# Positivity of first-order SHE, and its margin

**Student.** First-order SHE cuts the distribution off after one harmonic. Why shouldn't $f_0$ turn negative on a finite mesh?

**Lecturer.** Because its discrete balance is that of particles hopping between states. Take steady, nondegenerate electrons in spherical bands, with scattering that is local, isotropic and particle-conserving. Write $f=f_0+\mathbf f_1\cdot\hat{\mathbf k}$ and use the total energy $H=\varepsilon+U(\mathbf r)$ as coordinate, where $\varepsilon$ is kinetic and $U$ potential energy. At fixed $H$ the first harmonic gives $\mathbf f_1=-v\tau\nabla f_0$, so the particle flux per unit energy is

$$\mathbf j=-ZD\,\nabla f_0,\qquad D=\tfrac13v^2\tau .$$

Here $Z$ is the density of states per volume and energy for one spin, $v$ the speed, and $1/\tau$ the total scattering rate out of a state. All counts below are for one spin.

On a rectangular mesh, box $k$ at energy level $m$ obeys

$$\sum_l G^m_{kl}(f^m_k-f^m_l)+\sum_{m'}\left(S_k^{m\to m'}f_k^m-S_k^{m'\to m}f_k^{m'}\right)=0 .$$

The coefficient $G^m_{kl}=G^m_{lk}\ge0$ is face area over node distance, times $ZD$ at the face, times the level spacing $\Delta H$. The scattering coefficients $S$ are nonnegative too. Keep the states with $Z>0$, let $\Delta H$ divide the phonon energy, and drop any transition that leaves the grid together with its reverse. Prescribed contact values move to the right, which gives $Af=b$ with $b\ge0$ for nonnegative contact data.

**Student.** The off-diagonal entries are nonpositive, I grant that. But phonon emission and absorption differ, so the row sums can be negative. There goes diagonal dominance.

**Lecturer.** By rows, yes. Sum the columns instead. What scattering takes from one level it puts into another, and interior fluxes cancel in pairs. The sum of column $j$ is therefore the total coefficient from state $j$ to the contacts, which is zero or positive.

Now the connection premise: from every state, a directed chain of positive coefficients leads to a contact. Then $A_{jj}>0$, and we can write

$$A=(I-B)\Delta,\qquad \Delta=\mathrm{diag}(A_{jj}),\qquad B_{ij}=-A_{ij}/A_{jj}\ (i\ne j),\quad B_{jj}=0 .$$

$B$ is nonnegative with column sums at most 1. Column $j$ of $B^s$ sums to the probability that a particle starting in $j$ is still inside after $s$ hops. With $s$ equal to the number of states, the chain makes every such sum smaller than 1. Hence $B^k\to0$, and

$$A^{-1}=\Delta^{-1}\sum_{k=0}^{\infty}B^k\ge0 .$$

So $A$ is a nonsingular M-matrix, and $f_0=A^{-1}b\ge0$.

## A margin that can be measured

**Student.** "Nonsingular" is a yes or a no. How near to singular can it get?

**Lecturer.** Count particles: $p_j=V_jZ_j\Delta H\,f_j$, with $V_j$ the box volume. Let $W=\mathrm{diag}(V_jZ_j\Delta H)$ and $K=AW^{-1}$, whose entries are rates. The mean times $t_j$ to reach a contact solve $K^{T}t=\mathbf 1$. Since $K^{-1}\ge0$, its largest column sum is

$$\lVert K^{-1}\rVert_1=\max_jt_j\equiv t_{\max}.$$

If a solver stops at $f_c$ with residual $r=b-Af_c$, the particle numbers are off by at most $t_{\max}\lVert r\rVert_1$ in the 1-norm. A state with exact content $p_i\ge t_{\max}\lVert r\rVert_1$ thus stays nonnegative in the computed answer.

**Student.** Then show me a diode where $t_{\max}$ is large.

**Lecturer.** Take a model drift region of length $L$ between two contacts, with $M=L/a$ intervals of width $a$, $M$ even. It has two energy levels, one phonon energy $\hbar\omega$ apart. The upper level is open to both contacts, with $Z_1$ and $D$ assumed equal in all boxes. The lower level, with density of states $Z_0$, exists in the middle column of boxes alone: a potential pocket. The sides are insulating.

With phonon occupation $N=1/(e^{\beta}-1)$, $\beta=\hbar\omega/k_BT$ and $\zeta=Z_0/Z_1$, the hopping rates down and up are

$$w_\downarrow=\Gamma(N+1),\qquad w_\uparrow=\Gamma N/\zeta,\qquad \frac{w_\downarrow}{w_\uparrow}=\zeta e^{\beta}.$$

$\Gamma$ is the emission rate at $N=0$. Further elastic scattering may shorten $\tau$. Its gain and loss terms cancel in the balance of $f_0$, so it enters there through $D$.

**Student.** A rectangular mesh has two spacings. You've named one.

**Lecturer.** The pocket runs through all rows, so a $t$ that is the same in every row satisfies the equations: each transverse flux term multiplies a zero difference. $K$ is nonsingular, so that is the solution. The transverse spacing drops out of $t_{\max}$ at any aspect ratio.

Along the diode, let $t_-$ be the time from the pocket and $t_p$ the time from the upper state above it. Then $t_-=t_p+1/w_\uparrow$, and the upper level obeys

$$\frac{D}{a^2}(2t_j-t_{j-1}-t_{j+1})=1+\delta_{jp}\frac{w_\downarrow}{w_\uparrow},\qquad t_0=t_M=0 .$$

The uniform source gives $M^2a^2/(8D)$ at the middle, and a unit source there gives $Ma^2/(4D)$. Both profiles peak at the middle, so the pocket has the longest time:

$$t_{\max}=\frac{L^2}{8D}+\frac{La}{4D}\,\zeta e^{\beta}+\frac{\zeta(e^{\beta}-1)}{\Gamma}.$$

The three terms are free diffusion, repeated recapture by the pocket, and the last wait for a phonon.

## Groups, regimes and crossovers

**Student.** That's a lot of parameters for three terms.

**Lecturer.** Eight quantities, $t_{\max},L,a,D,\Gamma,\hbar\omega,k_BT,\zeta$, in three dimensions (length, time, energy) leave five groups. With $\Lambda=\Gamma L^2/D$,

$$\theta=\frac{8Dt_{\max}}{L^2}=1+\frac{2\zeta e^{\beta}}{M}+\frac{8\zeta(e^{\beta}-1)}{\Lambda}.$$

Vary one group and hold the others. In each cell the leading term comes first, then its correction. Since $M\ge2$, the small-$M$ cell requires $M_*\gg2$, with $M_*$ given below the table.

| Group | Small | Large |
|---|---|---|
| $\beta$ | $1+\frac{2\zeta}{M}$, then $\zeta\left(\frac2M+\frac8\Lambda\right)\beta$ | $\zeta\left(\frac2M+\frac8\Lambda\right)e^\beta$, then $1-\frac{8\zeta}{\Lambda}$ |
| $\Lambda$ | $\frac{8\zeta(e^\beta-1)}{\Lambda}$, then $1+\frac{2\zeta e^\beta}{M}$ | $1+\frac{2\zeta e^\beta}{M}$, then $\frac{8\zeta(e^\beta-1)}{\Lambda}$ |
| $M$ | $\frac{2\zeta e^\beta}{M}$, then $1+\frac{8\zeta(e^\beta-1)}{\Lambda}$ | $1+\frac{8\zeta(e^\beta-1)}{\Lambda}$, then $\frac{2\zeta e^\beta}{M}$ |
| $\zeta$ | $1$, then $\zeta\left(\frac{2e^\beta}{M}+\frac{8(e^\beta-1)}{\Lambda}\right)$ | the same two terms in reverse order |

For $\Lambda$, $M$ and $\zeta$ the crossover is where the two terms are equal:

$$\Lambda_*=\frac{8\zeta(e^\beta-1)}{1+2\zeta e^\beta/M},\quad M_*=\frac{2\zeta e^\beta}{1+8\zeta(e^\beta-1)/\Lambda},\quad \zeta_*=\left[\frac{2e^\beta}{M}+\frac{8(e^\beta-1)}{\Lambda}\right]^{-1}.$$

For $\beta$ I take the point where the pocket doubles the diffusion time, $\theta=2$:

$$e^{\beta_*}=\frac{1+8\zeta/\Lambda}{2\zeta/M+8\zeta/\Lambda},\qquad\text{with }\beta_*>0\text{ if }2\zeta<M .$$

**Student.** Can I really send $\Lambda$ to infinity? More scattering also lowers $D$.

**Lecturer.** Not at fixed $L$, $v$ and $\tau$. The total rate includes emission, so $1/\tau\ge\Gamma(N+1)$, and therefore

$$\Lambda\le\frac{3}{N+1}\left(\frac{L}{v\tau}\right)^2 .$$

Large $\Lambda$ requires a diode many mean free paths $v\tau$ long.

**Student.** And refining the mesh? $M$ grows, so the recapture term dies.

**Lecturer.** In this model the pocket is one interval wide, so raising $M$ at fixed $L$ narrows the pocket. The recapture term measures the pocket's width $a$.

## Numbers for the silicon diode

**Student.** Put silicon in.

**Lecturer.** The phonon energy comes from the compiled TO wavenumber, 517 cm$^{-1}$ (Ioffe Institute), which gives $\hbar\omega$ = 64.1 meV. The geometry is $L$ = 0.01 cm and $a$ = 100 nm, so $M$ = 1000. The remaining parameters are assumed: $v$ = 10⁷ cm/s, $\tau$ = 5 × 10⁻¹³ s, $\Gamma$ = 10¹² s$^{-1}$ and $\zeta$ = 0.5. They give $D$ = 16.7 cm²/s and $\Lambda$ = 6.00 × 10⁶, and they satisfy the bound on $\Gamma$ at the three temperatures below. I hold them fixed as $T$ changes, so the results are the model's.

| $T$ (K) | $\beta$ | $\theta$ | $t_{\max}$ (s) |
|---|---|---|---|
| 300 | 2.48 | 1.012 | 7.59 × 10⁻⁷ |
| 100 | 7.44 | 2.701 | 2.03 × 10⁻⁶ |
| 50 | 14.9 | 2893 | 0.00217 |

At 300 K the crossovers are $\Lambda_*$ = 43.2, $M_*$ = 11.9 and $\zeta_*$ = 41.9. The diode has $\Lambda>\Lambda_*$, $M>M_*$ and $\zeta<\zeta_*$, so free diffusion sets its margin. In dimensional terms, $\Gamma$ would have to fall to 7.20 × 10⁶ s$^{-1}$ at fixed $D$ before the wait for a phonon matched the other two terms.

**Student.** And if I shorten the diode but keep the pocket?

**Lecturer.** Then $a$ is fixed and $t_{\max}$ has terms in $L^2$, $L$ and $L^0$. The first two are equal at $L=2a\zeta e^\beta$, which is 1190 nm at 300 K. The last two are equal at $L=4D(1-e^{-\beta})/(\Gamma a)$, or 61.1 nm. That is below the shortest model diode, $L=2a$, so here recapture outweighs the final wait at every allowed length.

**Student.** So the pocket is harmless.

**Lecturer.** At 300 K it adds 1.19 percent to $t_{\max}$. Cooling changes that: $\beta_*$ = 6.91 corresponds to 108 K. For an assumed residual $\lVert r\rVert_1$ = 1000 s$^{-1}$, the bound on the error in particle number is 7.59 × 10⁻⁴ at 300 K and 2.17 at 50 K.

Cooling turns the pocket from a small correction into the leading part of $t_{\max}$. The plot shows $t_{\max}$ against temperature with its diffusion and recapture terms, at fixed $L$ = 0.01 cm, $a$ = 100 nm, $D$ = 16.7 cm²/s, $\Gamma$ = 10¹² s$^{-1}$, $\zeta$ = 0.5 and $\hbar\omega$ = 64.1 meV. On the warm side $t_{\max}$ follows the flat diffusion line; below the marked 108 K, where it has doubled, it bends over to the steep recapture curve.

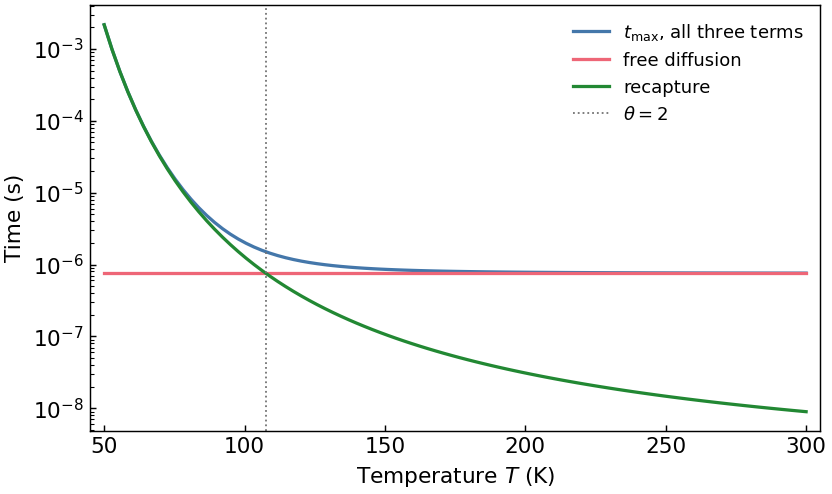

## The singular limit

**Student.** Then at low enough temperature $f_0$ must go negative after all.

**Lecturer.** No. Let the upper level have contact values $f_L,f_R\ge0$. In the steady state the pocket exchanges no net particles, so the upper profile is linear, and $S^{1\to0}/S^{0\to1}=e^\beta$ gives

$$f_{\text{pocket}}=e^{\beta}\,\frac{f_L+f_R}{2}\ge0 .$$

Neither $\Lambda$, $M$ nor $\zeta$ appears. These groups change the margin $t_{\max}$ and leave the solution in the pocket as it is.

**Student.** And at $N=0$ exactly?

**Lecturer.** Take a mesh with a single row, so that the pocket is one state. It can then be entered but not left. Its column in $A$ is zero, the directed chain is broken, and $A$ is singular. The pocket's balance demands $f_p=0$ on the upper level. The linear pieces from the contacts then give $f_{p-1}+f_{p+1}=(f_L+f_R)/p$, while the balance at $p$ demands that this sum vanish. With positive contact data no steady solution exists.

On the same single row, $\Gamma=0$ agrees in one respect: the pocket's column is zero and $A$ is singular. But now the pocket's balance is empty, so a steady solution exists and its pocket value is arbitrary, negative values included. The proof of positivity uses the way out to a contact as well as the signs of the coefficients.